\section*{Question}

\textbf{How does the velocity of an etching step depend on its orientation when it carries both geometric and thermal kinks?}

I am modelling the edges of triangular pits on Si(111) in tetramethylammonium hydroxide (TMAH) as steps that recede through the motion of kinks. If a step makes an angle $f$ with its close-packed direction, counting the kinks that the tilt forces on it gives me a normal velocity $u|\sin f|$, where $u$ is the speed of a kink. This has a cusp at $f=0$, and it says that an aligned edge stands still. I want to add the thermal nucleation of kink pairs. Do the two contributions to the velocity add? Can the answer be derived without assuming that the kinks are uncorrelated, and what does it imply for the shape of a pit?

\section*{Answer}

The two contributions add in quadrature. If $a$ is the spacing of the atomic rows and $J$ is the rate at which kink pairs nucleate per unit length, a long step has the normal velocity
\begin{equation}\label{main}
v(f)=\sqrt{u^2\sin^2 f+2Jua^2\cos^2 f}.
\end{equation}
The derivation below finds the stationary distribution of the kinks from their equation of motion, so it needs no assumption about correlations.

\subsection*{1. Premises and conventions}

Let $x$ run along the close-packed direction. Let $y$ be perpendicular to it in the plane of the terrace, pointing into the layer that is being removed. The step is the line $y=h(x,t)$. The top layer is gone where $y<h$, so etching increases $h$.

\textbf{P1 (geometry).} The profile $h$ is piecewise constant and has no overhangs. It jumps by one row spacing $a$ at each kink, and kinks are treated as points. At a $+$ kink $h$ rises with increasing $x$, and at a $-$ kink it falls.

\textbf{P2 (motion).} The etchant removes the atoms at the end of an unfinished row, and nothing is redeposited. Each kink therefore travels along the $x$ axis, and its speed is taken to be a constant $u$. A $+$ kink moves towards negative $x$ and a $-$ kink towards positive $x$.

\textbf{P3 (nucleation).} Thermally activated removal of an atom from a straight stretch opens a notch of depth $a$ and zero initial width, with a $+$ kink on its left and a $-$ kink on its right. These events form a Poisson process with rate $J$ per unit time and per unit length of the $x$ axis, independent of the profile. Thus $J$ counts pairs, and its length is measured along the close-packed direction.

\textbf{P4 (annihilation).} When a $+$ kink and a $-$ kink meet head on, the piece of row between them is used up and both vanish. Kinks have no other interaction.

The step is isolated from other steps and from defects. The temperature and the composition of the etchant are uniform and constant, and the chemistry enters through the two constants $u$ and $J$.

To impose a misorientation, take a period $L$ along $x$ and require $h(x+L,t)=h(x,t)+Qa$ with an integer $Q$. If one period holds $N$ kinks of sign $+$ and $M$ of sign $-$, adding their jumps gives
\begin{equation}\label{tilt}
Q=N-M,\qquad \tan f=\frac{Qa}{L}.
\end{equation}
Nucleation and annihilation change $N$ and $M$ by the same amount, so they conserve $Q$ and $f$. The reflection $x\to-x$ exchanges the two kinds of kink and leaves the rules unchanged. Hence $v(-f)=v(f)$, and it suffices to treat $Q\ge0$, that is, $0\le f<\pi/2$.

\subsection*{2. The velocity in terms of the number of kinks}

In a time $dt$ a kink of either sign sweeps out the area $au\,dt$. Nucleation and annihilation take place at zero width and sweep out no area. With $K=N+M$ kinks in a period, the average of $h$ over $x$ therefore grows at the rate $auK/L$. Averaging over the nucleation events, which is denoted by angle brackets, gives the velocity along $y$:
\begin{equation}\label{flux}
V_L=\frac{au\langle K\rangle}{L}.
\end{equation}
A line inclined at the angle $f$ that shifts by $dy$ along $y$ shifts by $\cos f\,dy$ along its own normal. If $V$ is the limit of $V_L$ for a long step, the normal velocity is
\begin{equation}\label{normal}
v=V\cos f.
\end{equation}

For $J=0$ the kinks of opposite sign run into each other until the $-$ kinks are used up. Then $K=Q$, and Eqs.~\eqref{tilt} to \eqref{normal} give $V=u\tan f$. Including negative angles,
\begin{equation}\label{geo}
v_{\rm geo}(f)=u|\sin f|,
\end{equation}
which is the result in the question. For $J>0$ write $K=Q+2M$. The $Q$ kinks required by the tilt are the \emph{geometric} kinks, and the remaining $2M$ are the \emph{thermal} kinks. The task is to find the mean of $M$.

\subsection*{3. The stationary distribution}

Let $X=(x_1,\dots,x_N)$ be the positions of the $+$ kinks and $Z=(z_1,\dots,z_M)$ those of the $-$ kinks. Define a density $P_{N,M}(X;Z)$, symmetric within each set, such that the probability of having $N$ and $M$ kinks is its integral over all positions divided by $N!\,M!$.

Where no two kinks coincide, this density changes for three reasons. The kinks drift according to P2. A nucleation anywhere in the period, which has the total rate $JL$, takes the system out of the configuration. Finally, a configuration with one more pair turns into the given one when that pair annihilates. The gap of an approaching pair closes at the speed $2u$, so the pairs that vanish within $dt$ are those with gaps below $2u\,dt$. Together these give
\begin{equation}\label{master}
\begin{split}
&\Bigl(\partial_t-u\sum_i\partial_{x_i}+u\sum_j\partial_{z_j}\Bigr)P_{N,M}\\
&\qquad=-JL\,P_{N,M}+2u\int_0^L P_{N+1,M+1}(X,x;Z,x-0)\,dx .
\end{split}
\end{equation}
The argument $x-0$ places the $-$ kink just to the left of the $+$ kink, so that the two approach each other. The $(N+1)(M+1)$ ways of choosing the pair cancel against the larger factorials in the normalisation of $P_{N+1,M+1}$.

Nucleation also creates configurations, and this supplies a boundary condition. Pairs born in an interval $dx$ during $dt$ carry the probability $J\,dx\,dt$ times that of the parent configuration. At the end of $dt$ their gaps are spread over a range $2u\,dt$. The change of variables from the two positions to midpoint and gap has unit Jacobian, so
\begin{equation}\label{birth}
2u\,P_{N+1,M+1}(X,x;Z,x+0)=J\,P_{N,M}(X;Z).
\end{equation}
Here the $-$ kink lies just to the right of the $+$ kink, and the two separate.

Now try a density that is independent of time and of all positions,
\begin{equation}\label{ansatz}
P_{M+Q,M}=C\lambda^{M},
\end{equation}
with constants $C$ and $\lambda$. The left side of Eq.~\eqref{master} vanishes, and its right side is $(-J+2u\lambda)LC\lambda^M$. Equation~\eqref{birth} becomes $2u\lambda=J$. Both conditions are met, for every $M$, by the single choice
\begin{equation}
\lambda=\frac{J}{2u}.
\end{equation}
The model therefore has a stationary state in which, at given $M$, the kinks are placed independently and uniformly along the step.

Integrating Eq.~\eqref{ansatz} over the positions gives a factor $L^{2M+Q}$. Dividing by the factorials and normalising, we obtain the probability of having $M$ kinks of sign $-$:
\begin{equation}\label{weights}
W_M=\frac{1}{I_Q(s)}\,\frac{(s/2)^{2M+Q}}{M!\,(M+Q)!},\qquad s=n_0L,\qquad n_0=\sqrt{\frac{2J}{u}} .
\end{equation}
The definition of $s$ makes $(s/2)^2=\lambda L^2$. The normalising sum is the power series of the modified Bessel function $I_Q$.

\subsection*{4. The mean number of kinks and the long step}

The exponent of $s$ in Eq.~\eqref{weights} is $K$. Differentiating the series term by term thus gives $\langle K\rangle=sI_Q'(s)/I_Q(s)$, and Eq.~\eqref{flux} becomes
\begin{equation}\label{finite}
V_L=v_0\,\frac{I_Q'(s)}{I_Q(s)},\qquad v_0=aun_0=a\sqrt{2Ju}.
\end{equation}
For a short aligned step, with $Q=0$ and $s\to0$, we have $I_0'/I_0=s/2+O(s^3)$ and so $V_L\to aJL$. In this limit each nucleation, occurring at the rate $JL$, removes one whole row.

The limit of a long step follows from two moments of $K$. By Eq.~\eqref{weights}, neighbouring weights obey $4M(M+Q)W_M=s^2W_{M-1}$, and the factor on the left is $4NM=K^2-Q^2$. Multiply by a function $g(K)$, sum over $M$, and shift the index on the right by one, which raises $K$ by two:
\begin{equation}
\bigl\langle (K^2-Q^2)\,g(K)\bigr\rangle=s^2\bigl\langle g(K+2)\bigr\rangle .
\end{equation}
With the abbreviations $k=\langle K\rangle$ and $S=\sqrt{Q^2+s^2}$, the choices $g=1$ and $g=K$ give
\begin{equation}\label{moments}
\langle K^2\rangle=S^2,\qquad \langle K^3\rangle=S^2k+2s^2 .
\end{equation}
The variance of $K$ cannot be negative, so $k\le S$. For a lower bound, apply the Cauchy--Schwarz inequality to $K^{1/2}$ and $K^{3/2}$. It gives $\langle K^2\rangle^2\le\langle K\rangle\langle K^3\rangle$, and since $s\le S$,
\begin{equation}
S^4\le k\,(S^2k+2s^2)\le S^2(k^2+2k)<S^2(k+1)^2 .
\end{equation}
Hence $S-1<k\le S$: the mean number of kinks differs from $S$ by less than one, whatever the length of the step.

Multiply these bounds by $au/L$. Equation~\eqref{tilt} gives $auQ/L=u\tan f$, and Eq.~\eqref{finite} gives $aus/L=v_0$. Therefore
\begin{equation}\label{bound}
V-\frac{au}{L}<V_L\le V,\qquad V=\sqrt{u^2\tan^2f+v_0^2}.
\end{equation}
As $L\to\infty$ with $Qa/L\to\tan f$, the velocity $V_L$ tends to $V$. Projecting on the normal with Eq.~\eqref{normal} gives
\begin{equation}\label{result}
v(f)=\sqrt{u^2\sin^2f+v_0^2\cos^2f},\qquad v_0^2=2Jua^2,
\end{equation}
which is Eq.~\eqref{main}. It holds for a long, isolated step that obeys P1 to P4 with constant $u$ and $J$.

The same limit fixes the densities $n_+=\langle N\rangle/L$ and $n_-=\langle M\rangle/L$. Since $N=(K+Q)/2$ and $M=(K-Q)/2$, they tend to $(S\pm Q)/2L$. Their difference and their product then satisfy
\begin{equation}\label{balance}
a\,(n_+-n_-)=\tan f,\qquad 2u\,n_+n_-=J .
\end{equation}
The second relation equates the rate of annihilation to the rate of nucleation. The tilt fixes the difference of the densities, the kinetics fix their product, and the velocity is proportional to their sum. The identity $(n_++n_-)^2=(n_+-n_-)^2+4n_+n_-$ is thus the origin of the sum of squares in Eq.~\eqref{result}. At $f=0$ each density equals $n_0/2$, so $n_0$ is the total kink density of an aligned step.

\subsection*{5. Independence of the initial profile}

A step need not start in the state \eqref{ansatz} to acquire this velocity. Between nucleation events, P2 and P4 amount to the rule
\begin{equation}
h(x,t+\tau)=\max_{|x'-x|\le u\tau}h(x',t),
\end{equation}
because the maximum moves each upward jump to the left and each downward jump to the right at the speed $u$, and it removes the two when they meet. A nucleation raises $h$ by $a$ at one point. Both operations preserve order: if one profile lies nowhere ahead of another, and both experience the same nucleation events, it stays so. Both also commute with a shift of the whole profile by a whole number of rows.

Take any initial profile with finitely many kinks per period, and a second one with the same $Q$ drawn from the stationary state. Make them agree at one point. Their difference is then at most $a$ times their combined number of kinks, which has a finite mean. The first profile is therefore enclosed between two shifted copies of the second, at the start and at all later times. The mean advances of the two differ by a bounded amount. Dividing by the elapsed time shows that the long-time mean velocity is $V_L$ for every such initial profile.

\subsection*{6. How nucleation rounds the cusp}

Introduce the dimensionless quantities
\begin{equation}
\epsilon=\frac{v_0}{u}=an_0,\qquad q=\frac{|\tan f|}{\epsilon},
\end{equation}
and assume from here on that $\epsilon<1$, so that the kinks of an aligned step are on average more than $a$ apart. The number $q$ is the density of geometric kinks in units of $n_0$. In these terms $v=v_0\cos f\,\sqrt{1+q^2}$.

The slope of the geometric law \eqref{geo} jumps from $-u$ to $+u$ at $f=0$. For $J>0$ the radicand in Eq.~\eqref{result} is positive at every angle, so $v$ is smooth, with
\begin{equation}
\frac{dv}{df}=\frac{(u^2-v_0^2)\sin f\cos f}{v}.
\end{equation}
This derivative vanishes at $f=0$, and the expansion about that point is
\begin{equation}
v(f)=v_0+\frac{u^2-v_0^2}{2v_0}\,f^2+O(f^4).
\end{equation}
The cusp at zero velocity has become a parabolic minimum at the velocity $v_0$. The two terms under the root in Eq.~\eqref{result} are equal at $q=1$, which defines the half-width $f_*$ of the rounded region:
\begin{equation}\label{cross}
\tan f_*=\epsilon=a\sqrt{\frac{2J}{u}} .
\end{equation}
As $J\to0$ at fixed $u$, both $v_0$ and $f_*$ vanish as $J^{1/2}$, while the curvature at the minimum diverges as $J^{-1/2}$. This is how the cusp is recovered. At any $f\neq0$ the ratio $v/v_{\rm geo}$ equals $\sqrt{1+q^{-2}}$, which tends to one for large $q$.

The contributions fail to add linearly because the geometric kinks destroy thermal ones. For $f\ge0$, Eq.~\eqref{balance} gives the total density and the density of thermal kinks as
\begin{equation}\label{dens}
n_++n_-=n_0\sqrt{1+q^2},\qquad 2n_-=n_0\Bigl(\sqrt{1+q^2}-q\Bigr).
\end{equation}
The second expression decreases as $q$ grows. In a stationary state the mean lifetime of a $-$ kink is its density divided by its rate of creation, $n_-/J=1/(2un_+)$. Tilting the step raises $n_+$ and shortens this lifetime, while the rate of creation stays the same. The linear sum $u|\sin f|+v_0\cos f$ ignores this loss and exceeds $v$ by the factor $(1+q)/\sqrt{1+q^2}$, whose largest value is $\sqrt2$, reached at $f=f_*$.

The crossover also appears in the temperature dependence. Suppose that $u\propto e^{-E_u/k_BT}$ and $J\propto e^{-E_J/k_BT}$, with $a$, the prefactors and the two activation energies independent of the temperature $T$. The first term of $v^2$ then has the activation energy $2E_u$ and the weight $q^2/(1+q^2)$. The second has $E_u+E_J$ and the weight $1/(1+q^2)$. Since $\ln v$ is half of $\ln v^2$,
\begin{equation}
E_{\rm app}=-\frac{\partial\ln v}{\partial(1/k_BT)}=E_u+\frac{E_J-E_u}{2\,(1+q^2)} .
\end{equation}
An aligned step has the apparent activation energy $(E_u+E_J)/2$, and the value tends to $E_u$ for large $q$.

\subsection*{7. The edge of a triangular pit}

Passing from a straight step to a pit requires one more premise.

\textbf{P5 (pit).} The pit is bounded by three equivalent edges whose close-packed directions have outward normals $120^\circ$ apart. It starts from a point at $t=0$. On the scale of the pit each edge is a smooth, self-similar curve that moves locally like a long step of the same slope. The corners are the intersections of neighbouring edges. The ordering of Section~5 is taken to extend to these finite edges, so that an edge does not get ahead of any infinite straight step that began through the starting point.

Put the origin at the starting point and write one edge as $y=H(x,t)=t\,G(\xi)$ with $\xi=x/t$. By Eq.~\eqref{bound}, a piece with slope $p$ advances along $y$ at the rate $V(p)=\sqrt{u^2p^2+v_0^2}$. The equation of motion $\partial_tH=V(\partial_xH)$ becomes
\begin{equation}\label{clairaut}
G-\xi G'=V(G').
\end{equation}
Differentiating with respect to $\xi$ gives $G''\,[\xi+V'(G')]=0$. Either $G$ is a straight line, $G=p\xi+V(p)$, or the bracket vanishes. In the second case, with $p=G'$ as a parameter,
\begin{equation}
\xi=-V'(p)=-\frac{u^2p}{V},\qquad G=V-pV'(p)=\frac{v_0^2}{V}.
\end{equation}
Because $V''=u^2v_0^2/V^3$ is positive, the condition $\xi=-V'(p)$ selects the minimum of $p\xi+V(p)$ over $p$. The curved solution is therefore the lower envelope of all the straight ones. A straight piece touches this envelope at no more than one point and elsewhere lies ahead of some other straight step, which P5 excludes. The edge is thus the curved solution.

Eliminating $p$ gives $\xi^2/u^2+G^2/v_0^2=(u^2p^2+v_0^2)/V^2=1$, or
\begin{equation}\label{ellipse}
H(x,t)=v_0\sqrt{t^2-\frac{x^2}{u^2}} .
\end{equation}
Each edge is an arc of an ellipse with the semi-axis $ut$ along the close-packed direction and $v_0t$ across it. Its midpoint is aligned and lies at the distance $v_0t$ from the centre of the pit.

By symmetry the corners lie on the rays at $60^\circ$ to the $y$ axis, $x=\pm\sqrt3\,y$. Inserting this in Eq.~\eqref{ellipse} gives their ordinate $y_c$. It also gives the distance $\ell$ between two corners and the outward bulge $\delta$ of the midpoint beyond the line that joins them:
\begin{equation}\label{corner}
y_c=\frac{v_0t}{\sqrt{1+3\epsilon^2}},\qquad \ell=2\sqrt3\,y_c,\qquad \delta=v_0t-y_c .
\end{equation}
The slope of the arc is $\partial_xH=-\epsilon^2x/H$. The misorientation is therefore largest at the corners, where it reaches the value $f_c$ with
\begin{equation}\label{fc}
\tan f_c=\sqrt3\,\epsilon^2 .
\end{equation}
Comparison with Eq.~\eqref{cross} shows that the whole edge lies inside the rounded region of $v(f)$ when $\epsilon<1/\sqrt3$.

The ratio $\delta/\ell=(\sqrt{1+3\epsilon^2}-1)/(2\sqrt3)$ is independent of time and can be solved for $\epsilon$. For a known $a$, the size and shape of a pit of age $t$ thus determine both kinetic constants of the model:
\begin{equation}\label{invert}
\epsilon^2=\frac{(1+2\sqrt3\,\delta/\ell)^2-1}{3},\qquad u=\frac{v_0}{\epsilon},\qquad J=\frac{\epsilon v_0}{2a^2}.
\end{equation}

\subsection*{8. Numerical illustration}

Consider a model of a pit edge on Si(111) in TMAH at a fixed temperature and concentration. Its parameters are assumed, so the results belong to the model. The removable sites form a triangular net with an assumed spacing $b=0.4$~nm along the close-packed direction, which gives $a=\sqrt3\,b/2=0.346$~nm. The assumed removal rate of a site at a kink is $k_u=1000$~s$^{-1}$, and that of a site in a straight stretch is $k_J=2$~s$^{-1}$.

We identify the constants of P2 and P3 as $u=bk_u=400$~nm/s and $J=k_J/b=5$~nm$^{-1}$\,s$^{-1}$. An aligned step then has the mean kink spacing $1/n_0=6.32$~nm, or 15.8 sites, and it recedes at $v_0=21.91$~nm/s. For a finite period $L=1000$~nm, Eq.~\eqref{finite} gives 21.84~nm/s, and the deficit lies within the bound $au/L=0.139$~nm/s of Eq.~\eqref{bound}.

The ratio of step speed to kink speed is $\epsilon=0.0548$, so the cusp is rounded over the half-width $f_*=3.14^\circ$. Equations~\eqref{geo}, \eqref{result} and \eqref{dens} give the following values for a long step. The kink spacing is $1/(n_++n_-)$, and the thermal share is $2n_-/(n_++n_-)$.

\begin{center}
\begin{tabular}{ccccc}
$f$ (degrees) & kink spacing (nm) & thermal share & $v_{\rm geo}$ (nm/s) & $v$ (nm/s)\\
\hline
0 & 6.32 & 1 & 0 & 21.9\\
1 & 6.03 & 0.696 & 6.98 & 23.0\\
3 & 4.57 & 0.309 & 20.9 & 30.3\\
10 & 1.88 & 0.0450 & 69.5 & 72.7
\end{tabular}
\end{center}

At $f=3^\circ$ the linear sum of the two contributions would give 42.8~nm/s in place of 30.3~nm/s. At $f=10^\circ$ nucleation raises the velocity above the geometric value by the factor 1.05.

Over what range of angles does nucleation matter? The plot compares $v(f)$ with $v_{\rm geo}$ and with the linear sum for $u=400$~nm/s and $J=5$~nm$^{-1}$\,s$^{-1}$, showing only $f\ge0$ because all three are even in $f$. The full result leaves $v_0=21.9$~nm/s with zero slope and approaches the geometric law beyond $f_*=3.14^\circ$, whereas the linear sum rises with a finite slope from the start and stays about $v_0$ above that law.

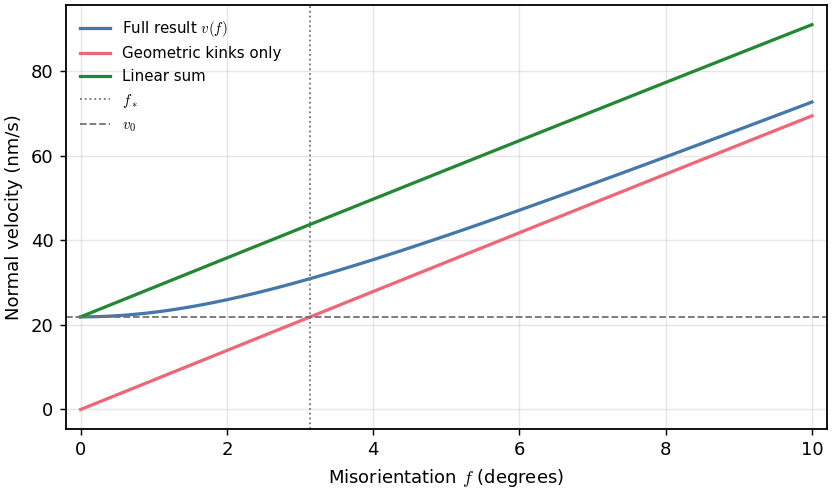

After an etch time of 600~s, the midpoint of each edge lies 13.1~$\mu$m from the centre of the pit. By Eq.~\eqref{corner} the corners are 45.3~$\mu$m apart, and each edge bulges outward by 58.8~nm. By Eq.~\eqref{fc} its largest misorientation is $f_c=0.298^\circ$, less than a tenth of $f_*$. The model pit is a triangle with slightly convex sides, and the normal velocity at every point of them is within one per cent of the nucleation-controlled value $v_0=a\sqrt{2Ju}$.